\section*{A cap near a standing-wave node: the assumption of a uniform field}

\paragraph{At the statement of the result.}
Light of vacuum wavenumber $k=2\pi/\lambda$ and time dependence $e^{-i\omega t}$ arrives at normal incidence from vacuum, $z<0$, on a mirror that fills $z>0$. All media are linear, isotropic, non-magnetic and laterally uniform. In front of the bare mirror the field is
\begin{equation}
E_0(z)=e^{ikz}+r\,e^{-ikz},\qquad r=\rho e^{i\varphi},\qquad R=\rho^2,
\end{equation}
with $0<\rho<1$. Add a homogeneous film of thickness $t$, centred at $z_0\le -t/2$; a cap touches the mirror and has $z_0=-t/2$. Its relative permittivity is $1+\chi$, where $\chi=\chi_1+i\chi_2$ and $\chi_2>0$ describes absorption. The result under comment is
\begin{equation}\label{eq:sheet}
\delta r_{\mathrm s}=\frac{ik}{2}\,\chi t\,E_0(z_0)^2,\qquad
\delta R_{\mathrm s}=2\,\mathrm{Re}\,(r^*\delta r_{\mathrm s}).
\end{equation}
The subscript stands for ``sheet'': the film is taken to feel the same field throughout its thickness. This is the assumption to be dropped.

\paragraph{At the place where it enters.}
Let $E$ be the field with the film present and $r+\delta r$ its reflection amplitude. Each field obeys $E''+k^2\varepsilon(z)E=0$ with its own permittivity profile, a prime denoting $d/dz$. Hence $W=E_0E'-EE_0'$ satisfies $W'=-k^2\chi E_0E$ inside the film and is constant on either side. In front of the film, insertion of the plane waves gives $W=-2ik\,\delta r$. Behind it, both fields solve the same equation with no wave arriving from the substrate, so they are proportional and $W=0$. Integration across the film gives
\begin{equation}\label{eq:identity}
\delta r=\frac{ik}{2}\,\chi\int_{z_0-t/2}^{z_0+t/2}E_0\,E\,dz .
\end{equation}
Three steps lead from here to \eqref{eq:sheet}. The first replaces $E$ by $E_0$, which is the first Born approximation. The second omits $|\delta r|^2$ from $\delta R=2\,\mathrm{Re}\,(r^*\delta r)+|\delta r|^2$. Both discard terms of second and higher order in $\chi$. The third replaces the integral of $E_0^2$ by $tE_0(z_0)^2$. Its error is of first order in $\chi$, like the result itself, so a weaker contrast does not reduce its relative size. We keep the first two steps and undo the third.

\paragraph{At the replacement of the integral.}
Expand $E_0^2$ about $z_0$. Odd powers of $z-z_0$ integrate to zero, the square integrates to $t^3/12$, and $(E_0^2)''=2E_0'^2-2k^2E_0^2$. Therefore
\begin{equation}
\int_{z_0-t/2}^{z_0+t/2}E_0^2\,dz
=t\left[E_0^2+\frac{t^2}{12}\left(E_0'^2-k^2E_0^2\right)\right]_{z_0}+O(t^5).
\end{equation}
The correction contains the slope of the field. Since $|E_0|^2+|E_0'|^2/k^2=2(1+\rho^2)$, the slope is greatest where the field is weakest.

The integral also has a closed form. In $E_0^2=2r+e^{2ikz}+r^2e^{-2ikz}$, averaging over the film leaves the constant unchanged and multiplies both exponentials by
\begin{equation}
S=\frac{\sin x}{x},\qquad x=kt .
\end{equation}
The Born amplitude for finite thickness is thus
\begin{equation}\label{eq:born}
\delta r_{\mathrm B}=\frac{i\chi x}{2}\left[2r+S\left(E_0(z_0)^2-2r\right)\right],
\end{equation}
and $S=1-x^2/6+O(x^4)$ gives the first correction,
\begin{equation}\label{eq:cubic}
\delta r_{\mathrm B}-\delta r_{\mathrm s}
=\frac{i\chi x^3}{12}\left[2r-E_0(z_0)^2\right]+O(x^5).
\end{equation}
Taylor's theorem gives $0\le x^2/6-(1-S)\le x^4/120$, so all higher thickness terms together amount to at most a fraction $x^2/20$ of this cubic term.

\paragraph{At the passage to the reflectance.}
A node is a minimum of $|E_0|$. It lies at a point $z_n$ where $re^{-2ikz_n}=-\rho$, and there $|E_0|=1-\rho$. Measure the film's offset by $u=k(z_0-z_n)$, negative on the side away from the mirror. For a cap the offset is set by the mirror's phase, through $\varphi=\pi-x-2u$ modulo $2\pi$. Then
\begin{equation}
r^*E_0(z_0)^2=\rho\left(2\rho-e^{2iu}-\rho^2e^{-2iu}\right),
\end{equation}
and \eqref{eq:born} yields
\begin{equation}\label{eq:dR}
\delta R_{\mathrm B}=x\rho\left\{S\left[\chi_2(1+\rho^2)\cos 2u+\chi_1(1-\rho^2)\sin 2u\right]-2\rho\chi_2\right\}.
\end{equation}
Putting $S=1$ recovers $\delta R_{\mathrm s}$. Putting $S=1-x^2/6$ includes the cubic term \eqref{eq:cubic}; call that value $\delta R_{\mathrm c}$.

\paragraph{At the word ``thin''.}
On the node, $u=0$, the real part of the contrast drops out and
\begin{equation}\label{eq:node}
\delta R_{\mathrm c}=x\rho\chi_2(1-\rho)^2\left(1-\frac{t^2}{t_c^2}\right),\qquad
t_c=\frac{1-\rho}{k}\sqrt{\frac{6}{1+\rho^2}} .
\end{equation}
The sheet formula predicts a gain in reflectance there. The correction has the relative size $-t^2/t_c^2$ and turns the gain into a loss for $t>t_c$. On a node, ``thin'' therefore means $t\ll t_c$. This length is independent of $\chi$ and tends to zero as $\rho\to1$, so $kt\ll1$ is not sufficient.

On an antinode, $u=\pi/2$, the same expansion gives the relative correction $-x^2(1+\rho^2)/[6(1+\rho)^2]$. The value on the node is larger by $(1+\rho)^2/(1-\rho)^2$, the ratio of maximum to minimum intensity in the standing wave.

\paragraph{At the sign of the correction.}
Let $\rho\to1$. The mirror then takes up no power, and the loss of reflectance must equal the fraction absorbed in the film. By Poynting's theorem this is $k\chi_2\int|E_0|^2dz$ to first order in $\chi$. With $|E_0|^2=4\sin^2k(z-z_n)$ and the film centred on the node,
\begin{equation}
-\delta R_{\mathrm B}=2\chi_2(x-\sin x)=\frac{\chi_2x^3}{3}+O(x^5),
\end{equation}
in agreement with \eqref{eq:dR} at $\rho=1$. The sheet formula gives zero in this limit: it misses the absorption in the parts of the film on either side of the node.

\paragraph{At the word ``near''.}
The square bracket in \eqref{eq:dR} equals $M\cos(2u-2u_*)$, where
\begin{equation}
M=\sqrt{\chi_2^2(1+\rho^2)^2+\chi_1^2(1-\rho^2)^2},\qquad
u_*=\frac12\arctan\frac{\chi_1(1-\rho^2)}{\chi_2(1+\rho^2)} .
\end{equation}
For $0<x<\pi$ the factor $S$ is positive. In this range finite thickness leaves the position of highest reflectance at $u_*$ and lowers the maximum to $x\rho(SM-2\rho\chi_2)$. For $\chi_1<0$ that position lies on the side of the node away from the mirror.

\paragraph{At the two steps that were kept.}
Their error follows from solving the slab to all orders in $\chi$. Put $n=\sqrt{1+\chi}$ with $\mathrm{Im}\,n>0$, and $f=(1-n)/(1+n)$. In vacuum at the film's back face, the ratio of backward to forward wave is $r_b=-\rho e^{-2iu-ix}$. Continuity of $E$ and $E'$ turns it into $(r_b-f)/(1-fr_b)$ inside the film, and crossing the film multiplies it by $e^{2inx}$. Matching at the front face gives the full change,
\begin{equation}\label{eq:full}
\delta R_{\mathrm f}=\left|\frac{f+q}{1+fq}\right|^2-\rho^2,\qquad
q=\frac{r_b-f}{1-fr_b}\,e^{2inx}.
\end{equation}
Thus $\delta R_{\mathrm B}-\delta R_{\mathrm s}$ measures the uniform-field assumption, and $\delta R_{\mathrm f}-\delta R_{\mathrm B}$ measures the other two steps together.

\paragraph{At the size for a model of a Ru cap.}
Take $\lambda=13.5$ nm and a model mirror with an assumed reflectance $R=0.7$. Represent the Ru film by a model absorber with assumed $\chi_1=-0.2$ and $\chi_2=0.03$. The numbers below belong to this model and are not data for ruthenium.

Equation \eqref{eq:node} gives $t_c=0.659$ nm. The zero of \eqref{eq:dR} on the node, where $S=2\rho/(1+\rho^2)$, lies at $t=0.661$ nm. For $t=2$ nm the cubic term is $-9.20$ times the sheet value on the node and $-0.0728$ times the sheet value on an antinode, a ratio of 126. The higher thickness terms are at most 4.3\,\% of the cubic term.

The table lists reflectance changes in percentage points. In each row the mirror's phase is chosen to give the stated offset, and the last row has $u=u_*$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (nm) & $z_0-z_n$ (nm) & $\delta R_{\mathrm s}$ & $\delta R_{\mathrm c}$ & $\delta R_{\mathrm B}$ & $\delta R_{\mathrm f}$\\
\hline
0.5 & 0 & $0.0156$ & $0.0066$ & $0.0066$ & $0.0069$\\
1 & 0 & $0.0312$ & $-0.0405$ & $-0.0398$ & $-0.0408$\\
2 & 0 & $0.062$ & $-0.511$ & $-0.487$ & $-0.511$\\
2 & $-0.93$ & $2.22$ & $1.34$ & $1.38$ & $1.34$\\
\hline
\end{tabular}
\end{center}

In every row $|\delta R_{\mathrm f}-\delta R_{\mathrm B}|$ is less than a tenth of $|\delta R_{\mathrm B}-\delta R_{\mathrm s}|$, so the uniform field is the main source of error in \eqref{eq:sheet} for these films. At $u_*$ the sheet formula overstates the full gain by a factor of 1.7. On the node it has the wrong sign for the two thicker films, and the cubic term restores the sign of the full solution.

The plot below shows the four reflectance changes against thickness for a film kept centred on the node, $u=0$, with $\lambda=13.5$ nm, $R=0.7$, $\chi_1=-0.2$ and $\chi_2=0.03$. The sheet formula predicts a gain that grows in proportion to $t$. The other three curves stay close together, pass through a maximum and turn into a loss near $t_c=0.659$ nm.

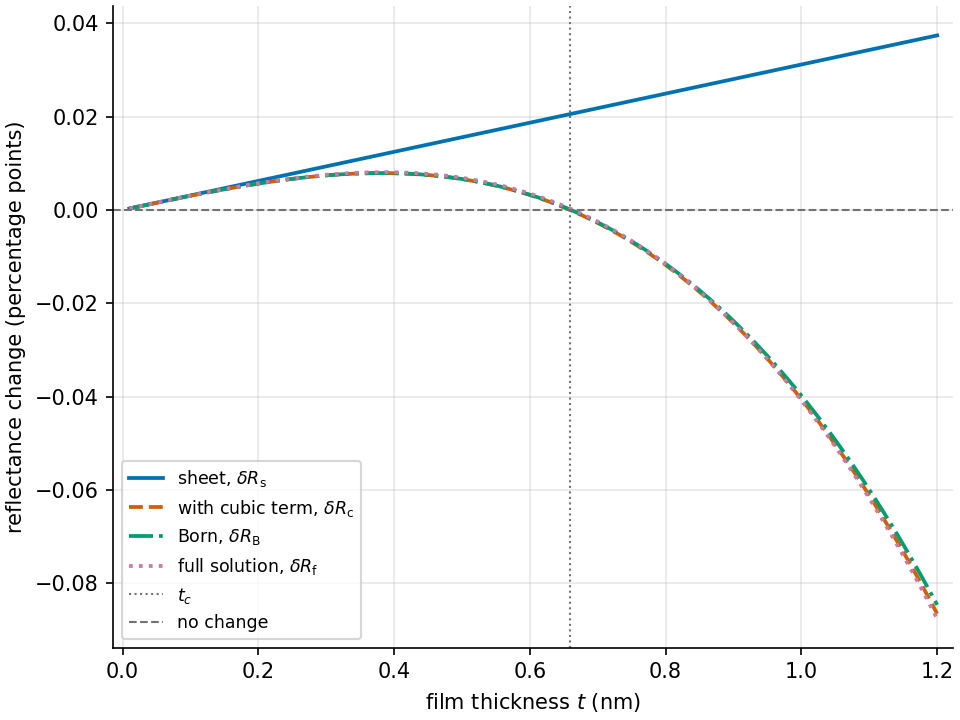

